\section{Limits and scaling of the monopole induced in a diatomic molecule}

\subsection{Model and conventions}

Two nuclei of reduced mass $\mu$ lie a distance $R$ apart along the unit vector $\mathbf n(\theta,\phi)$. Angular momenta are in units of $\hbar$. The electronic angular momentum $\mathbf j=\mathbf L+\mathbf S$ has the projection $\Omega=\Lambda+\Sigma$ on $\mathbf n$, and $\mathbf J$ is the total angular momentum without nuclear spin. In Hund's case (a), both $\Lambda$ and $\Sigma$ are sharp. As a model of OH $X\,{}^2\Pi_{3/2}$ we take $L=1$, $S=1/2$ and, at fixed $R=R_0$,
\begin{equation}
H=\Delta(1-\Lambda^2)+A\Lambda\Sigma+B(\mathbf J-\mathbf j)^2,
\qquad B=\frac{\hbar^2}{2\mu R_0^2}.
\label{eq:H}
\end{equation}
The masses are 16 and 1 amu. With energies quoted as wavenumbers, the assumed parameters are $R_0=1.0$~\AA, a spin--orbit constant $A=-140$~cm$^{-1}$, a gap $\Delta=30000$~cm$^{-1}$ to the $\Lambda=0$ state, and a vibrational quantum $\hbar\omega=3700$~cm$^{-1}$. All numbers below belong to this model.

\subsection{The monopole}

An electronic state carried by the axis is $|\psi\rangle=e^{-i\phi j_z}e^{-i\theta j_y}e^{i\phi j_z}|\Omega\rangle$, where $|\Omega\rangle$ refers to $\mathbf n$ along $z$. The adiabatic premise is projection on this single state. It replaces the nuclear momentum $\mathbf P$ by $\mathbf P-\boldsymbol{\mathcal A}$, with $\boldsymbol{\mathcal A}=i\hbar\langle\psi|\nabla\psi\rangle$. Since $\langle\psi|j_z|\psi\rangle=\Omega\cos\theta$ and $\langle\Omega|j_y|\Omega\rangle=0$, we have $\mathcal A_\theta=0$, and the covariant $\phi$ component, the field and the outward flux are
\begin{equation}
\mathcal A_\phi=-\hbar\Omega(1-\cos\theta),\qquad
\boldsymbol{\mathcal B}=-\frac{\hbar\Omega}{R^2}\,\mathbf n,\qquad
\Phi=-4\pi\hbar\Omega .
\label{eq:flux}
\end{equation}
This gauge is regular at the north pole. Multiplying $|\psi\rangle$ by $e^{-2i\Omega\phi}$ gives $\mathcal A_\phi=\hbar\Omega(1+\cos\theta)$, regular at the south pole. The factor must be single valued, which is the Dirac condition that $2\Omega$ be an integer. We call $\Omega$ the charge; without spin it reduces to $\Lambda$. Time reversal changes its sign, and we take $\Omega>0$.

The total angular momentum becomes $\mathbf J=R\,\mathbf n\times(\mathbf P-\boldsymbol{\mathcal A})/\hbar+\Omega\mathbf n$. Its two parts are orthogonal and $\mathbf J\cdot\mathbf n=\Omega$, so
\begin{equation}
E_{\rm rot}=B\,[J(J+1)-\Omega^2],\qquad J=\Omega,\ \Omega+1,\dots
\label{eq:E}
\end{equation}
The nuclear functions are the monopole harmonics $e^{i(M-\Omega)\phi}d^J_{M\Omega}(\theta)$, with $d$ the Wigner function and $M=-J,\dots,J$. The components of $\mathbf j$ perpendicular to the axis add the $J$-independent Born--Huang energy $B\langle j_\perp^2\rangle$. For the $\Pi$ states of the model this is $3B/2$, or $B$ without spin.

\subsection{Dimensional analysis}

The flux is an action and depends on neither $\mu$ nor $R$. The energy formed from $\hbar$, $\mu$ and $R_0$ is $B$, here 17.9~cm$^{-1}$. The other three energies give the ratios
\begin{equation}
Y=\frac AB=-7.82,\qquad
\delta=\frac\Delta B=1675,\qquad
w=\frac{\hbar\omega}{B}=207.
\end{equation}
Any level, in units of $B$, is a function of these ratios and of the quantum numbers. At fixed electronic energies, bond length and force constant, $Y$ and $\delta$ scale as $\mu$, and $w$ as $\mu^{1/2}$. We examine one parameter at a time and treat angular momenta as continuous when locating crossovers.

\subsection{Strong and weak monopole}

With $J=\Omega+k$, Eq.~\eqref{eq:E} reads
\begin{equation}
E_{\rm rot}=2B\Omega\left(k+\tfrac12\right)+Bk(k+1).
\label{eq:landau}
\end{equation}
The first term is a Landau ladder with cyclotron quantum $\hbar|\boldsymbol{\mathcal B}|/\mu=2B\Omega$, which is 53.7~cm$^{-1}$ for $\Omega=3/2$. For $\Omega\gg k$ the second term is a correction of relative size $k(k+1)/[\Omega(2k+1)]$. The lowest level holds $2\Omega+1$ states, one more than the number $|\Phi|/2\pi\hbar$ of flux quanta. Its member $M=\Omega$ has a density proportional to
\begin{equation}
\cos^{4\Omega}(\theta/2)=\exp\left(-\frac{\Omega\theta^2}{2}-\frac{\Omega\theta^4}{48}-\cdots\right),
\end{equation}
so for large $\Omega$ its width is the magnetic length $R_0/\sqrt\Omega$.

For $J\gg\Omega$ the monopole lowers the free-rotor energy by the small fraction $\cos^2\beta=\Omega^2/[J(J+1)]$, where $\beta$ is the angle between $\mathbf n$ and $\mathbf J$. One circuit of the cone $\theta=\beta$ toward increasing $\phi$ gives the geometric phase
\begin{equation}
\gamma=-2\pi\Omega(1-\cos\beta)=-2\pi\Omega+\frac{2\pi\Omega^2}{J+1/2}+O(J^{-3}).
\end{equation}
Hence $e^{i\gamma}\to-1$ for half-integer $\Omega$. We place the crossover where the two terms of Eq.~\eqref{eq:landau} are equal:
\begin{equation}
J_{\rm L}=2\Omega-\tfrac12+\sqrt{\Omega^2+\tfrac14}.
\end{equation}

\subsection{Spin uncoupling}

Let $\delta\to\infty$ and keep $\Lambda=1$. For $J\ge3/2$ the Coriolis term $-2B\,\mathbf J_\perp\cdot\mathbf S_\perp$ couples $\Omega=3/2$ to $\Omega=1/2$. Define $u=J(J+1)-3/4$ and $D=2-Y$, and take $Y<2$. In the basis $\Omega=3/2,\,1/2$, Eq.~\eqref{eq:H} and its lower eigenvalue are
\begin{equation}
\frac HB=u+1+\begin{pmatrix}-D/2&-\sqrt u\\-\sqrt u&D/2\end{pmatrix},
\qquad
\frac EB=u+1-\tfrac12\sqrt{D^2+4u}.
\label{eq:spin}
\end{equation}
For $4u\ll D^2$,
\begin{equation}
\frac EB=\left[J(J+1)-\tfrac94\right]+\tfrac32+\frac Y2-\frac uD+\frac{u^2}{D^3}+O\!\left(\frac{u^3}{D^5}\right).
\label{eq:a}
\end{equation}
The first three terms form the adiabatic level: the monopole of charge $3/2$, its Born--Huang energy and the spin--orbit energy. The leading correction changes the rotational constant to $B(1-1/D)=16.1$~cm$^{-1}$, a reduction of 10.2\%.

For the opposite regime put $N=J-1/2$, so that $D^2+4u=4(N+1)^2+Y(Y-4)$. When $4(N+1)^2\gg|Y(Y-4)|$, through fast rotation or weak spin--orbit coupling,
\begin{equation}
\frac EB=[N(N+1)-1]+1-\frac{Y(Y-4)}{8(N+1)}+\cdots .
\label{eq:b}
\end{equation}
This is case (b). The bracket is Eq.~\eqref{eq:E} with charge $\Lambda=1$: the spin has left the axis, and the flux is $-4\pi\hbar$ instead of $-6\pi\hbar$.

The crossover is the radius of convergence of Eq.~\eqref{eq:a}, $4u=D^2$, or
\begin{equation}
J_{\rm s}=\sqrt{1+D^2/4}-\tfrac12 ,
\end{equation}
which grows as $|Y|/2$ for large $|Y|$. The Hellmann--Feynman theorem gives
\begin{equation}
\langle\Omega\rangle=1+\frac{\partial(E/B)}{\partial Y}=1+\frac{D}{2\sqrt{D^2+4u}} .
\end{equation}
This average over two quantized charges falls continuously toward 1 as $J$ grows. Table~\ref{tab:spin} compares the two expansions with Eq.~\eqref{eq:spin}.

The plot below shows the lower level and its approximations against $J$ at $Y=-7.82$, with the free-rotor term $J(J+1)$ subtracted so that the adiabatic level of charge $3/2$ is a horizontal line. The full level falls steadily below this line as the spin uncouples. Equation~\eqref{eq:a} follows it at small $J$ and turns away beyond $J_{\rm s}=4.51$, where Eq.~\eqref{eq:b} takes over and approaches it from below.

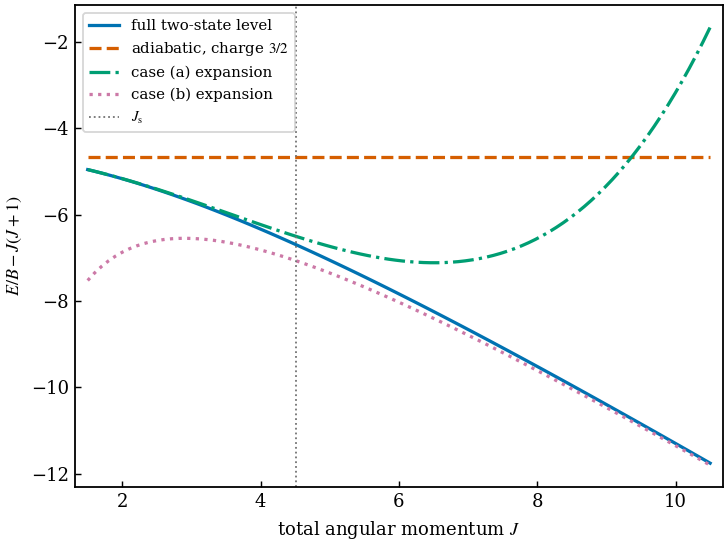

\begin{table}[ht]
\centering
\caption{Lower level $E/B$ of the model and its mean projection.}
\label{tab:spin}
\begin{tabular}{cccccc}
\hline
$J$ & Adiabatic & Eq.~\eqref{eq:a} & Eq.~\eqref{eq:spin} & Eq.~\eqref{eq:b} & $\langle\Omega\rangle$\\
\hline
$3/2$ & $-0.91$ & $-1.20$ & $-1.20$ & $-3.77$ & $1.47$\\
$9/2$ & $20.09$ & $18.26$ & $18.07$ & $17.69$ & $1.35$\\
$21/2$ & $116.09$ & $119.09$ & $109.00$ & $108.95$ & $1.20$\\
\hline
\end{tabular}
\end{table}

\subsection{Orbital uncoupling}

Now drop the spin and keep $\delta$ finite, with total angular momentum $N\ge1$. In units of $B$, the states $\Lambda=\pm1$ lie at $N(N+1)$. Each couples by $-\sqrt{2N(N+1)}$ to $\Lambda=0$, which lies higher by $g=\delta+2$. One combination of $\Lambda=\pm1$ is unshifted, and the other has
\begin{equation}
\frac EB=N(N+1)+\frac g2-\tfrac12\sqrt{g^2+16N(N+1)} .
\end{equation}
Its limits are
\begin{equation}
\frac EB\simeq
\begin{cases}
N(N+1)\,(1-4/g), & 4N\ll g,\\
N(N-1)+\dfrac\delta2-\dfrac{\delta(\delta+4)}{8(2N+1)}, & 4N\gg g.
\end{cases}
\end{equation}
At small $N$ the degeneracy of the two opposite charges is lifted by $(4B/g)N(N+1)$, with $4B/g=0.0427$~cm$^{-1}$. At large $N$ the level is that of a free rotor of angular momentum $N-1$ and charge zero. The two terms under the root are equal at
\begin{equation}
N_{\rm o}=\tfrac12\left(\sqrt{1+g^2/4}-1\right),
\end{equation}
which grows as $\delta/4$.

\subsection{Bond stretching}

Finally let $R=R_0(1+s)$ vary at fixed charge, and write $K$ for the bracket in Eq.~\eqref{eq:E}. Take the potential, including the Born--Huang term, to be harmonic. The effective radial potential is
\begin{equation}
\frac VB=\frac{w^2s^2}{4}+\frac{K}{(1+s)^2}.
\end{equation}
Its minimum satisfies $s(1+s)^3=\eta$, with $\eta=K/(w/2)^2$, and has the value $BK(1+2s)/(1+s)^3$. Eliminating $s$ gives
\begin{equation}
\frac{V_{\min}}{BK}=
\begin{cases}
1-\eta+3\eta^2+\cdots, & \eta\ll1,\\
2\eta^{-1/2}-2\eta^{-3/4}+\cdots, & \eta\gg1.
\end{cases}
\end{equation}
The crossover $\eta=1$ lies at $\sqrt K=w/2$. By Eq.~\eqref{eq:flux}, stretching weakens the field and leaves the flux unchanged.

\subsection{Order of the crossovers}

Table~\ref{tab:cross} collects the crossovers for two masses of the light nucleus. The last three diverge with $\mu$. The spin-uncoupling, orbital-uncoupling and stretching corrections, whose leading terms in units of $B$ are $-u/D$, $-4N(N+1)/g$ and $-K\eta$, vanish as $\mu\to\infty$ at fixed angular momentum.

\begin{table}[ht]
\centering
\caption{Crossovers of the model at fixed $R_0$, $A$, $\Delta$ and force constant.}
\label{tab:cross}
\begin{tabular}{lccc}
\hline
Crossover & 1 amu & 2 amu & Large-$\mu$ scaling\\
\hline
Landau ladder to rotor, $J_{\rm L}$ ($\Omega=3/2$) & 4.08 & 4.08 & $\mu^0$\\
Spin uncoupling, $J_{\rm s}$ & 4.51 & 7.94 & $\mu$\\
Stretching, $w/2$ & 103 & 142 & $\mu^{1/2}$\\
Orbital uncoupling, $N_{\rm o}$ & 419 & 791 & $\mu$\\
\hline
\end{tabular}
\end{table}

For both masses $N_{\rm o}$ exceeds $w/2$, so the orbital crossover is a property of the rigid model. For the OH masses, the stretch at $J_{\rm s}$ is $s\simeq\eta=0.21$\%, consistent with the fixed bond length used in Eq.~\eqref{eq:spin}. For these masses $J_{\rm L}$ and $J_{\rm s}$ differ by less than one unit: the spin uncouples in the same range of $J$ in which the monopole of charge $3/2$ passes from strong to weak.